Dear Clara,

The lens and the needles that you want to look for in a divalent hexagonal close-packed metal both follow from one sphere and one reciprocal lattice. Whether each of them exists depends, in the free-electron model, on the axial ratio $c/a$ alone. Below I derive the two conditions and the two lens areas that your oscillation frequencies would measure, and then put in the axial ratio of cadmium.

## Premises

1. The crystal is hexagonal close-packed, with lattice constants $a$ and $c$ and two atoms per primitive cell. I write $\eta=c/a$.
2. Each atom gives two electrons to the conduction bands.
3. These electrons have the energy $\hbar^2k^2/2m$, with two spin states for each wave vector. The lattice potential is taken in the limit of vanishing strength, so that it sorts the states into bands without shifting the Fermi surface.
4. The temperature is zero: all states up to the Fermi energy are filled, and none above it.

Reciprocal lattice vectors include the factor $2\pi$, so that $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$.

## The lattice and the sphere

Take the primitive vectors

$$\mathbf a_1=a(1,0,0),\quad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\quad \mathbf a_3=c(0,0,1).$$

Their triple product gives the cell volume $V=\tfrac{\sqrt3}{2}a^2c$. The reciprocal vectors are

$$\mathbf b_1=\frac{2\pi}{a}\left(1,\tfrac{1}{\sqrt3},0\right),\quad \mathbf b_2=\frac{2\pi}{a}\left(0,\tfrac{2}{\sqrt3},0\right),\quad \mathbf b_3=\frac{2\pi}{c}(0,0,1),$$

as you can confirm by forming the nine scalar products. Two lengths will be needed: the axial one, $b=|\mathbf b_3|=2\pi/c$, and the basal one, $g=|\mathbf b_1|=|\mathbf b_2|=4\pi/(\sqrt3\,a)$. The angle between $\mathbf b_1$ and $\mathbf b_2$ is $60^\circ$, so $g$ is the shortest nonzero length in the basal reciprocal lattice.

Two atoms with two electrons each put four electrons into a cell. The electron density is therefore $n=4/V=8/(\sqrt3\,a^2c)$. A filled sphere of radius $k_F$ holds $n=k_F^3/3\pi^2$ electrons per volume, counting both spins. Hence

$$k_F^3=3\pi^2n=\frac{8\sqrt3\,\pi^2}{a^2c}. \tag{1}$$

## Counting bands by counting spheres

At a reduced wave vector $\mathbf k$, the free-electron energies are $\hbar^2|\mathbf k-\mathbf G|^2/2m$, one for each reciprocal lattice vector $\mathbf G$. Band number one is the lowest of these energies, band number two the next, and so on. A term lies below the Fermi energy when $\mathbf k$ lies inside a sphere of radius $k_F$ centred at $\mathbf G$. So we have a rule:

*Band number $n$ is occupied at $\mathbf k$ when at least $n$ of the spheres centred at reciprocal lattice points contain $\mathbf k$.*

Both the lens and the needles are regions in which three spheres overlap. They are therefore electron pockets of the third band.

## When the lens exists

Consider the spheres centred at $+\mathbf b_3$ and $-\mathbf b_3$. For any $\mathbf k$,

$$|\mathbf k-\mathbf b_3|^2+|\mathbf k+\mathbf b_3|^2=2\left(k^2+b^2\right).$$

If $\mathbf k$ lies in both spheres, the left side is at most $2k_F^2$, and so

$$k^2\le k_F^2-b^2. \tag{2}$$

This has two consequences. First, the two spheres share a region of finite volume when $k_F>b$, and not otherwise: for $k_F>b$ the zone centre $\Gamma$ lies inside both, while for $k_F\le b$ inequality (2) leaves at most one point. Second, every shared point has $k<k_F$, so it also lies in the sphere centred at the origin. The shared region is thus covered three times. This is the lens, centred at $\Gamma$.

Cube the condition $k_F>2\pi/c$ and insert (1):

$$\frac{8\sqrt3\,\pi^2}{a^2c}>\frac{8\pi^3}{c^3}\quad\Longleftrightarrow\quad \eta^2>\frac{\pi}{\sqrt3}.$$

The lens exists for

$$\eta>\eta_\Gamma=\sqrt{\frac{\pi}{\sqrt3}}, \tag{3}$$

which is 1.347.

In the extended picture the same object consists of two caps of the Fermi sphere, cut off by the planes $k_z=\pm2\pi/c$. Shifting each cap by one vector $\mathbf b_3$ towards the origin brings their flat faces together at $k_z=0$.

We must also make sure that no further sphere touches the lens, since otherwise it would not be a separate pocket. By (2), the lens extends sideways to at most

$$r=\sqrt{k_F^2-b^2},$$

and along the axis it extends to $\pm(k_F-b)$. A reciprocal lattice point off the axis is at least $g$ away from the axis, hence at least $g-r$ away from any point of the lens. A remaining point on the axis, at height $2b$ or more on either side, is at least $2b-(k_F-b)=3b-k_F$ away. The other spheres therefore stay clear of the lens if

$$g-r>k_F\quad\text{and}\quad 3b>2k_F. \tag{4}$$

I take (4) as a premise for the areas below and check it for cadmium at the end.

## The two areas of the lens

**Field along the $c$ axis.** Cut the lens at height $k_z$. The sphere whose centre is farther from the cut limits the section, which is a disc with squared radius $k_F^2-(b+|k_z|)^2$. This is largest at $k_z=0$, where the radius is $r$. The extremal basal area is

$$A_{\rm b}=\pi\left[k_F^2-\left(\frac{2\pi}{c}\right)^2\right]. \tag{5}$$

**Field in the basal plane.** Now cut the lens by a plane parallel to the $c$ axis, at a distance $x$ from it. Each sphere appears as a circle of radius $\rho=\sqrt{k_F^2-x^2}$, and the two centres are $2b$ apart. The overlap consists of two equal circular segments, each bounded by a chord at distance $b$ from the centre of its circle. With $u$ measured from that centre, the area is

$$A(x)=4\int_b^{\rho}\sqrt{\rho^2-u^2}\,du .$$

On increasing $x$, the radius $\rho$ shrinks, so both the integrand and the range of integration shrink. The section through the axis, $x=0$, is therefore the largest.

To evaluate it, define the angle $\theta$ between $0$ and $\pi/2$ by

$$\cos\theta=\frac{b}{k_F}=\frac{2\pi}{c\,k_F}.$$

Substituting $u=k_F\cos\varphi$ gives

$$\int_b^{k_F}\sqrt{k_F^2-u^2}\,du=k_F^2\int_0^\theta\sin^2\varphi\,d\varphi=\frac{k_F^2}{2}\left(\theta-\sin\theta\cos\theta\right).$$

Four times this integral is the extremal side area:

$$A_{\rm s}=2k_F^2\left(\theta-\sin\theta\cos\theta\right). \tag{6}$$

The angle, too, is fixed by the axial ratio. Cubing its definition and using (1),

$$\cos^3\theta=\frac{8\pi^3}{c^3}\,\frac{a^2c}{8\sqrt3\,\pi^2}=\frac{\pi}{\sqrt3\,\eta^2}. \tag{7}$$

Since $A_{\rm b}=\pi k_F^2\sin^2\theta$, the ratio of the two areas is

$$\frac{A_{\rm s}}{A_{\rm b}}=\frac{2(\theta-\sin\theta\cos\theta)}{\pi\sin^2\theta}. \tag{8}$$

## From areas to your frequencies

The Onsager relation assigns to a closed extremal orbit of area $A$ the frequency $F=\hbar A/(2\pi e)$ in inverse magnetic field, in SI units and with $e>0$. To use it here, the electron must stay in the third band when it reaches the rim of the lens, where the surfaces of the two spheres meet.

At the rim, the plane waves $\mathbf k-\mathbf b_3$ and $\mathbf k+\mathbf b_3$ have equal energy. They differ by $2\mathbf b_3$. The two atoms of the cell are separated by $c/2$ along the axis, so for $\mathbf G=l\,\mathbf b_3$ their structure factor is

$$S_l=1+e^{-i\pi l}=1+(-1)^l .$$

It equals 2 for $l=2$, so the two-atom basis does not cancel the coupling at the rim. I assume that the atomic potential has a nonzero component at this wave vector, which opens a gap there, and that your field is low enough for the electron not to tunnel across it. Then (5) and (6) are the orbit areas in the limit of a small gap, and (8) is the ratio of the frequency with the field in the basal plane to that with the field along $c$.

## How many electrons the lens holds

A spherical cap of height $h$ has the volume $\pi h^2(3k_F-h)/3$. Here $h=k_F-b=k_F(1-\cos\theta)$, and there are two caps, so the lens has the volume

$$\Omega=\frac{2\pi}{3}k_F^3(1-\cos\theta)^2(2+\cos\theta).$$

The whole sphere, of volume $\tfrac{4\pi}{3}k_F^3$, represents two electrons per atom. The number of lens electrons per atom is therefore

$$\nu=2\,\frac{\Omega}{4\pi k_F^3/3}=(1-\cos\theta)^2(2+\cos\theta). \tag{9}$$

## When the needles exist

The needles sit at the zone corners $K$. One corner is the centroid of the equilateral triangle formed by the reciprocal lattice points $0$, $\mathbf b_1$ and $\mathbf b_2$:

$$\mathbf K=\frac{\mathbf b_1+\mathbf b_2}{3},\qquad \kappa=|\mathbf K|=\frac{g}{\sqrt3}=\frac{4\pi}{3a}.$$

All three points are at the distance $\kappa$ from $\mathbf K$. No reciprocal lattice point is closer. To see this, take $\mathbf G=m_1\mathbf b_1+m_2\mathbf b_2$ with integers $m_1,m_2$. Using $\mathbf b_1\cdot\mathbf b_2=g^2/2$,

$$|\mathbf G-\mathbf K|^2=g^2\left(N+\tfrac13\right),\qquad N=m_1^2+m_2^2+m_1m_2-m_1-m_2. \tag{10}$$

The left side is not negative and $N$ is an integer, so $N\ge0$, and the distance is at least $g/\sqrt3=\kappa$. Adding a multiple of $\mathbf b_3$ increases it further.

If $k_F<\kappa$, no sphere reaches $\mathbf K$. Then every band is empty at $\mathbf K$, and there can be no electron pocket around it.

If $k_F>\kappa$, the three spheres centred at $0$, $\mathbf b_1$ and $\mathbf b_2$ all contain $\mathbf K$, and the third band is occupied there. The shape of the pocket follows by writing $\mathbf k=\mathbf K+\mathbf q$. The three vectors from $\mathbf K$ to the sphere centres add up to zero, so the three squared distances from $\mathbf k$ to the centres add up to $3(\kappa^2+q^2)$. Inside all three spheres this sum is at most $3k_F^2$, and so

$$q\le L=\sqrt{k_F^2-\kappa^2}. \tag{11}$$

The overlap shrinks to the point $\mathbf K$ as $k_F$ falls to $\kappa$. Along the $c$ axis the limit $L$ is reached, because a displacement $q_z$ changes all three squared distances to $\kappa^2+q_z^2$.

Sideways, the pocket is much tighter near the threshold. The directions from $\mathbf K$ to the three centres are $120^\circ$ apart. For any basal displacement of length $t$, one of these directions makes an angle of at least $120^\circ$ with it. The squared distance to that centre is then at least $t^2+\kappa t+\kappa^2$, and it must not exceed $k_F^2$. Hence $t^2+\kappa t\le L^2$, which gives

$$t<\frac{L^2}{\kappa},\qquad \frac tL<\frac L\kappa . \tag{12}$$

A vertical displacement $q_z$ replaces $L^2$ by $L^2-q_z^2$ in this argument, so the bound holds for the whole pocket. As $L\to0$, the ratio of width to length goes to zero: the pocket is a needle along $c$.

It remains to express $k_F>\kappa$ through the axial ratio. From (1),

$$\left(\frac{k_F}{\kappa}\right)^3=\frac{8\sqrt3\,\pi^2}{a^2c}\,\frac{27a^3}{64\pi^3}=\frac{27\sqrt3}{8\pi\,\eta}. \tag{13}$$

The needles exist for

$$\eta<\eta_K=\frac{27\sqrt3}{8\pi}, \tag{14}$$

which is 1.861. Notice the opposite directions of (3) and (14). Stretching the crystal along $c$ favours the lens and removes the needles. Between $\eta_\Gamma$ and $\eta_K$ both are present.

The Fermi radius falls more slowly than the distance $b$ to the lens planes, so it rises above $b$ at $\eta_\Gamma$, and it drops below the constant distance $\kappa$ to the zone corner at $\eta_K$. The three lengths are plotted against the axial ratio in units of $1/a$, for two conduction electrons per atom.

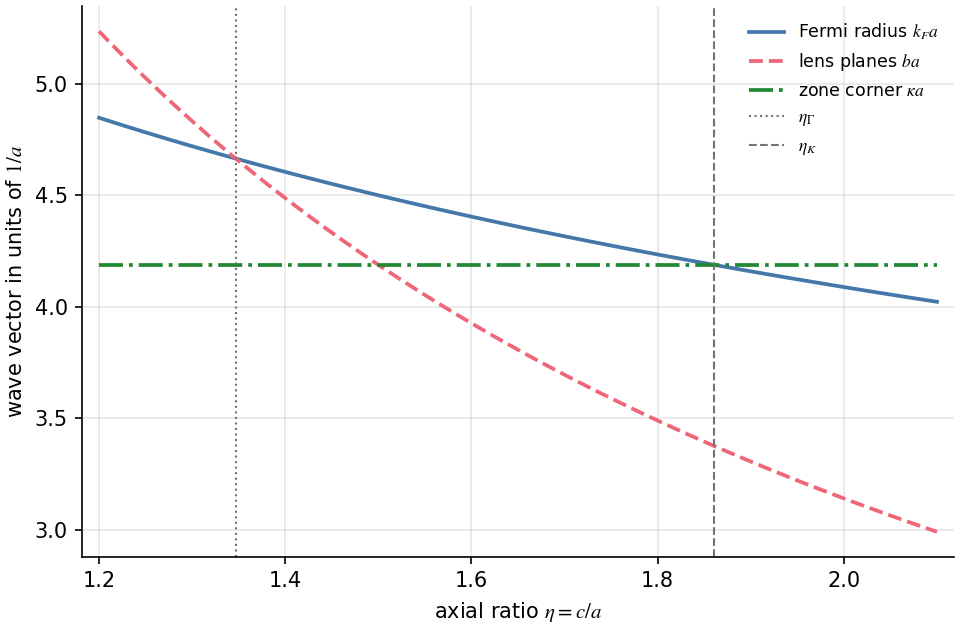

## Cadmium

Take the given axial ratio $c/a$ = 1.886 and two conduction electrons per atom. I quote wave vectors in units of $1/a$ and areas in units of $1/a^2$, so no absolute lattice constant is needed. All results are those of the free-electron model with this axial ratio.

| Quantity | Formula | Value |
|---|---|---|
| Fermi radius, $k_Fa$ | (1) | 4.170 |
| Distance to the lens planes, $ba$ | $2\pi/\eta$ | 3.331 |
| Distance to the zone corner, $\kappa a$ | $4\pi/3$ | 4.189 |
| Lens angle $\theta$, in radians | (7) | 0.645 |
| Basal area, $A_{\rm b}a^2$ | (5) | 19.8 |
| Side area, $A_{\rm s}a^2$ | (6) | 5.73 |
| Lens electrons per atom, $\nu$ | (9) | 0.113 |

The Fermi radius exceeds $b$, so the lens is present. Conditions (4) are met as well: $(g-r)a$ = 4.75 is larger than $k_Fa$, and $3ba$ = 9.99 is larger than $2k_Fa$ = 8.34. The lens is a separate pocket, and your frequency with the field in the basal plane should be 0.290 times the one with the field along $c$.

The needles are absent, since $k_F/\kappa$ = 0.9955 is below 1. To bring them to their threshold in this model, you would have to lower $c/a$ by 1.34 percent.